QUESTION

When do expectation values fix the ground state, and when do they also fix the fields?

Density functional theory starts from the Hohenberg-Kohn theorem: the ground-state density determines the ground state and, up to a constant, the potential. I want to replace the density by the expectation values of an arbitrary list of operators. Take

H(a) = H₀ + a₁O₁ + … + a_M O_M

with real couplings aᵢ. Do the numbers ⟨Oᵢ⟩ determine the ground state? How is the ground-state energy E(a) related to them? And under which condition can I go all the way back to the couplings? My test case is a spin-1/2 Heisenberg dimer, two electron spins in neighbouring semiconductor quantum dots, in a uniform plus a staggered magnetic field. There I seem to find many uniform fields with the same ground state, and I would like to see how a general theorem accommodates that.

ANSWER

The chain has two links. The expectation values determine a non-degenerate ground state whatever the operators are. The ground state determines the couplings if and only if Ψ, O₁Ψ, …, O_MΨ are linearly independent over the real numbers. Your dimer satisfies the first statement and violates the condition in the second. Here is the full derivation.

1. Premises and notation

The Hilbert space has finite dimension, at least 2. H₀ and O₁, …, O_M are Hermitian, and a = (a₁, …, a_M) is any point of ℝᴹ. States are normalised vectors, and two vectors that differ by a phase factor count as the same state. For a state Φ write

h(Φ) = ⟨Φ|H₀|Φ⟩,  oᵢ(Φ) = ⟨Φ|Oᵢ|Φ⟩,  a·o = Σᵢ aᵢoᵢ,

so that ⟨Φ|H(a)|Φ⟩ = h(Φ) + a·o(Φ).

The eigenvalues of H(a) in ascending order are E₀ ≤ E₁ ≤ …, and E(a) means E₀. Let D be the set of couplings for which E₀ is non-degenerate, E₀ < E₁. For a in D the ground state is called Ψ, the excited eigenstates are |n⟩ with n ≥ 1, and the gap is Δ = E₁ − E₀ > 0.

For a Hermitian matrix C, ‖C‖ is the largest absolute value of its eigenvalues. By Weyl's inequality, each ordered eigenvalue changes by at most ‖H(b) − H(a)‖ between a and b. The eigenvalues are therefore continuous in the couplings, and D is an open set.

The variational principle follows from expanding Φ in eigenstates of H(a) with coefficients cₙ:

⟨Φ|H(a)|Φ⟩ − E(a) = Σₙ |cₙ|² (Eₙ − E₀) ≥ 0.   (1)

Equality holds exactly when Φ lies in the lowest eigenspace. For a in D this means Φ = Ψ.

2. The expectation values determine the ground state

Let a be in D with ground state Ψ. Let b be any couplings, and Φ any ground state of H(b), degenerate or not. Suppose both states have the same expectation values, o(Φ) = o(Ψ) = o.

Use Ψ as a trial state for H(b):

h(Φ) + b·o = E(b) ≤ h(Ψ) + b·o,  hence h(Φ) ≤ h(Ψ).

Now add a·o to both sides of the last inequality:

⟨Φ|H(a)|Φ⟩ = h(Φ) + a·o ≤ h(Ψ) + a·o = E(a).

By (1) the left side cannot lie below E(a), so equality holds, and Φ is a ground state of H(a). Since a is in D, Φ = Ψ.

This is the first half of the theorem. On the set 𝓡 of all values o(Ψ) that arise from couplings in D, the ground state is a function Ψ[o], and so is every expectation value in it. The proof compares states and nowhere assumes that a and b can be recovered from them.

3. The energy is concave

Take any a and b in ℝᴹ, a number λ between 0 and 1, and c = λa + (1 − λ)b. Since H depends linearly on the couplings, H(c) = λH(a) + (1 − λ)H(b). Let Φ be a ground state of H(c). Then

E(c) = λ⟨Φ|H(a)|Φ⟩ + (1 − λ)⟨Φ|H(b)|Φ⟩ ≥ λE(a) + (1 − λ)E(b).

So E is concave on all of ℝᴹ, including points where the ground state is degenerate.

4. The first derivatives are the expectation values

First, E is smooth on D. It is a root x of the characteristic polynomial

p(a, x) = det(H(a) − x) = Πₙ (Eₙ − x).

At x = E₀ its derivative with respect to x is −Π_{n≥1}(Eₙ − E₀), which is non-zero for a in D. The implicit function theorem gives a smooth root near E₀, the sole root in that neighbourhood. Because E is continuous, it coincides with this root.

Now fix a in D with ground state Ψ, and consider as a function of b

g(b) = ⟨Ψ|H(b)|Ψ⟩ − E(b).

By the variational principle g(b) ≥ 0, and g(a) = 0. Thus g has a minimum at b = a, and it is differentiable there, so its gradient vanishes:

∂E/∂aᵢ = ⟨Ψ|Oᵢ|Ψ⟩ = oᵢ.   (2)

5. When the ground state determines the couplings

Let a be in D with ground state Ψ. Call the couplings unique if no other b in ℝᴹ has Ψ as a ground state. The claim is:

The couplings are unique if and only if the equation

c₀Ψ + c₁O₁Ψ + … + c_M O_MΨ = 0 with real c₀, c₁, …, c_M

has no solution except c₀ = c₁ = … = c_M = 0.

Independence implies uniqueness. Suppose Ψ is also a ground state of H(b). Subtract H(a)Ψ = E(a)Ψ from H(b)Ψ = E(b)Ψ:

Σᵢ (bᵢ − aᵢ) OᵢΨ − [E(b) − E(a)] Ψ = 0.

All coefficients are real, so independence forces bᵢ = aᵢ for every i.

Dependence implies non-uniqueness. Suppose there is a non-trivial real solution. The numbers c₁, …, c_M cannot all vanish, because then c₀Ψ = 0 would give c₀ = 0 too. Put C = Σᵢ cᵢOᵢ and γ = −c₀. Then CΨ = γΨ, and for every real t

H(a + tc)Ψ = [E(a) + tγ]Ψ.

Ψ stays an eigenstate; it remains to show that it stays the lowest one for small t. Since H(a + tc) is Hermitian, its other eigenstates can be chosen orthogonal to Ψ. Any state Φ orthogonal to Ψ satisfies

⟨Φ|H(a + tc)|Φ⟩ ≥ E(a) + Δ − |t|‖C‖,

whereas |γ| ≤ ‖C‖ gives E(a) + tγ ≤ E(a) + |t|‖C‖. If 2|t|‖C‖ < Δ, the energy of Ψ lies strictly below the rest. A whole segment of couplings a + tc therefore shares the non-degenerate ground state Ψ. This proves the claim.

Combined with section 2: the expectation values determine the couplings exactly under this same condition.

6. Why the coefficients are real

Couplings are real, so a dependence with complex coefficients does not by itself supply a second Hamiltonian. The dimer provides an example. Let S₁ and S₂ be dimensionless spin operators (Pauli matrices divided by 2), and take

H₀ = J S₁·S₂ + k(S₁ᶻ + S₂ᶻ),  k > J > 0.

The ground state is |↓↓⟩: its energy J/4 − k lies below the singlet energy −3J/4 and below the other two triplet energies, J/4 and J/4 + k. As perturbing operators choose X = S₁ˣ + S₂ˣ and Y = S₁ʸ + S₂ʸ. Then

X|↓↓⟩ = ½(|↑↓⟩ + |↓↑⟩),  Y|↓↓⟩ = −(i/2)(|↑↓⟩ + |↓↑⟩).

These vectors satisfy (X − iY)|↓↓⟩ = 0, so they are dependent over the complex numbers. But for real c₀, c₁, c₂ the equation c₀|↓↓⟩ + c₁X|↓↓⟩ + c₂Y|↓↓⟩ = 0 requires c₀ = 0 and c₁ − ic₂ = 0, hence c₁ = c₂ = 0. By section 5 the transverse couplings belonging to |↓↓⟩ are unique: both are zero.

A convenient form of the criterion uses δOᵢ = Oᵢ − oᵢ and the real symmetric matrix

Gᵢⱼ = Re⟨Ψ|δOᵢ δOⱼ|Ψ⟩.

For real c, Σᵢⱼ cᵢGᵢⱼcⱼ = ‖Σᵢ cᵢ δOᵢΨ‖² ≥ 0. This vanishes exactly when CΨ is a multiple of Ψ. So the couplings are unique if and only if G is positive definite. In the example ⟨X²⟩ = ⟨Y²⟩ = ½ and ⟨XY⟩ = −i/2. The complex covariance matrix has determinant ¼ − ¼ = 0, while its real part G is half the unit matrix.

7. The same condition in the curvature of E

Concavity allows flat directions. They can be located by a second derivative. Fix a in D and a real direction c, with C = Σᵢ cᵢOᵢ, and abbreviate H = H(a) and E(t) = E(a + tc).

A smooth eigenvector exists for small t. The adjugate matrix of H + tC − E(t) is polynomial in the matrix entries, and it equals a non-zero factor times the projector on the ground state. Apply it to Ψ and divide by the overlap with Ψ, which is non-zero near t = 0. This gives a smooth Ψ(t) with Ψ(0) = Ψ and ⟨Ψ|Ψ(t)⟩ = 1. Differentiate

[H + tC − E(t)]Ψ(t) = 0

at t = 0 and project on an excited state |n⟩:

(Eₙ − E₀)⟨n|Ψ′⟩ = −⟨n|C|Ψ⟩.

Projecting the undifferentiated equation on Ψ gives E(t) = E₀ + t⟨Ψ|C|Ψ(t)⟩. Its second derivative at t = 0 is 2⟨Ψ|C|Ψ′⟩. Since ⟨Ψ|Ψ′⟩ = 0, inserting the excited states yields

E″(0) = −2 Σ_{n≥1} |⟨n|C|Ψ⟩|² / (Eₙ − E₀) ≤ 0.   (3)

The sum vanishes exactly when CΨ has no component outside Ψ, that is, when CΨ is a multiple of Ψ. So the matrix of second derivatives of E is negative definite if and only if the independence condition holds. By (2) this matrix is also the Jacobian ∂oᵢ/∂aⱼ. Where the condition holds, the inverse function theorem supplies a smooth local inverse a(o).

8. The functional of the expectation values

Because Ψ[o] exists on 𝓡, so does the functional

F(o) = ⟨Ψ[o]|H₀|Ψ[o]⟩ = E(a) − a·o,

where a is any coupling vector in D that yields o. F does not depend on which one is chosen. For b in D and o in 𝓡,

F(o) + b·o = ⟨Ψ[o]|H(b)|Ψ[o]⟩ ≥ E(b),

with equality exactly when Ψ[o] is the ground state of H(b), which means o = o(b). Hence

E(b) = min over o in 𝓡 of [F(o) + b·o].

Where the independence condition holds, use the local inverse a(o) and (2):

dF = Σᵢ (∂E/∂aᵢ − oᵢ) daᵢ − Σᵢ aᵢ doᵢ = −Σᵢ aᵢ doᵢ,

so ∂F/∂oᵢ = −aᵢ. The couplings are recovered by differentiating F.

9. The dimer in uniform and staggered fields

Let both fields point along z, and define

U = S₁ᶻ + S₂ᶻ,  V = S₁ᶻ − S₂ᶻ,  H = J S₁·S₂ + uU + vV,  J > 0.

Here u and v are energies. In this section H₀ = J S₁·S₂.

The states |↑↑⟩ and |↓↓⟩ are eigenstates with energies J/4 + u and J/4 − u. In the basis |↑↓⟩, |↓↑⟩ the Hamiltonian has diagonal elements −J/4 + v and −J/4 − v and off-diagonal elements J/2. U is zero in this block. Its eigenvalues are

−J/4 ± R,  R = √(v² + J²/4).

The lower one is the non-degenerate ground-state energy when −J/4 − R < J/4 − |u|, that is, when

|u| < u_c = J/2 + R.   (4)

Introduce an angle φ between 0 and π by v = R cos φ and J/2 = R sin φ. The ground state in the range (4) is

Ψ = −sin(φ/2)|↑↓⟩ + cos(φ/2)|↓↑⟩,   (5)

as multiplication by the 2×2 block confirms. The expectation values are

⟨U⟩ = 0,  m = ⟨V⟩ = sin²(φ/2) − cos²(φ/2) = −v/R.

They agree with the derivatives of E = −J/4 − R with respect to u and v, as (2) demands.

Now apply the criterion. From (5), UΨ = 0, and

VΨ = −sin(φ/2)|↑↓⟩ − cos(φ/2)|↓↑⟩.

The equation c₀Ψ + c₁UΨ + c₂VΨ = 0 has the two components c₀ + c₂ = 0 and c₀ − c₂ = 0, because neither sin(φ/2) nor cos(φ/2) vanishes. So c₀ = c₂ = 0, while c₁ is free. The free coefficient belongs to the uniform field: u can be moved through the whole interval (4) without changing Ψ. The staggered coupling has no such freedom. If Ψ is a ground state for (u, v) and for (u′, v′), subtraction gives (v′ − v)VΨ = (E′ − E)Ψ, and the independence of Ψ and VΨ forces v′ = v.

The covariance matrix shows the same: in the order U, V it is diagonal with entries 0 and 1 − m² = sin²φ > 0. So does the curvature. The second derivative of E with respect to u is zero. For v, the excited state of the 2×2 block lies 2R above Ψ, and its matrix element of V with Ψ has magnitude sin φ. Equation (3) gives

∂²E/∂v² = −2 sin²φ/(2R) = −J²/(4R³) < 0,

which agrees with differentiating −R twice.

Solving m = −v/R for the coupling gives the inverse map

v = −(J/2) m/√(1 − m²),  −1 < m < 1.   (6)

The functional on these states is

F = E − vm = −J/4 − R + v²/R = −J/4 − (J/2)√(1 − m²).

Its derivative is dF/dm = (J/2)m/√(1 − m²) = −v, in accordance with section 8 applied to the single operator V at u = 0.

For u > u_c the ground state is |↓↓⟩, with U|↓↓⟩ = −|↓↓⟩ and V|↓↓⟩ = 0. Both operators then produce a dependence. The expectation values (−1, 0) still determine the state, but every pair (u, v) with u > J/2 + √(v² + J²/4) produces it.

10. Numbers for two quantum dots

Model the two dots by one spin-1/2 each, with an assumed exchange coupling J = 0.02 meV and an assumed g-factor of 2 on both dots. The fields along z are B_u + B_s on dot 1 and B_u − B_s on dot 2. With the Zeeman energy gμ_B B Sᶻ for each spin, the couplings are u = gμ_B B_u and v = gμ_B B_s.

Set the staggered field to B_s = 0.1 T. Then

v = 0.01158 meV,
R = 0.01530 meV,
E = −0.02030 meV,
m = ⟨V⟩ = −0.7568.

The ground state (5) has the amplitudes −0.3487 on |↑↓⟩ and 0.9372 on |↓↑⟩. By (4) it is the ground state for all uniform fields with

|B_u| < u_c/(gμ_B) = 0.2185 T.

Compare three uniform fields at this same B_s:

B_u = 0.05 T: ⟨U⟩ = 0, ⟨V⟩ = −0.7568, state (5).
B_u = 0.15 T: ⟨U⟩ = 0, ⟨V⟩ = −0.7568, state (5).
B_u = 0.3 T: ⟨U⟩ = −1, ⟨V⟩ = 0, state |↓↓⟩.

The first two Hamiltonians differ, yet their ground states and energies coincide. Going backwards from ⟨U⟩ = 0 and ⟨V⟩ = −0.7568, equation (6) returns v = 0.01158 meV, hence B_s = 0.100 T. For the uniform field the same data return the interval from −0.2185 T to 0.2185 T, with no point inside it singled out. In this model the two expectation values fix the state and the staggered field, and leave the uniform field undetermined within that interval.

Between the two vertical lines the lowest level is flat, so the uniform field changes neither the ground state (5) nor its energy; beyond them |↑↑⟩ on the left and |↓↓⟩ on the right lie lowest. The curves are the four energy levels of the dimer against B_u, with J = 0.02 meV, g = 2 and B_s = 0.1 T held fixed.

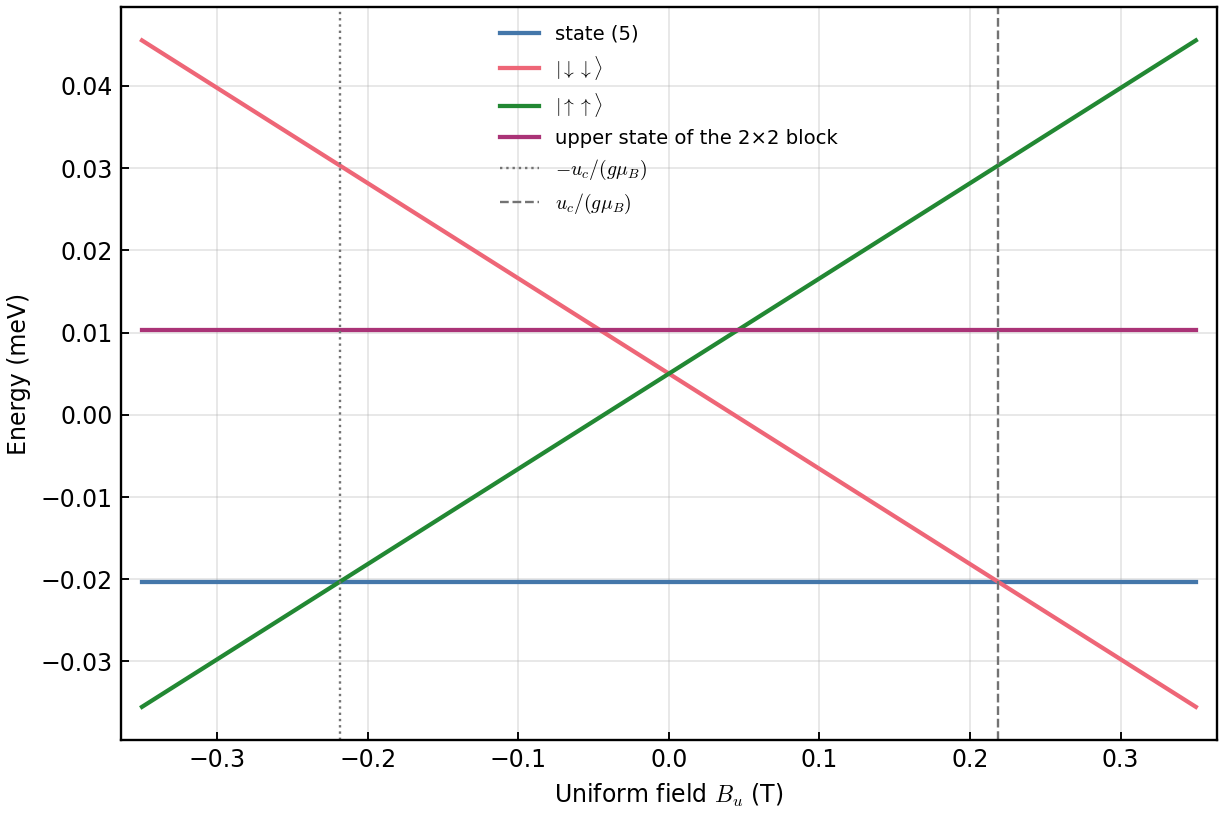

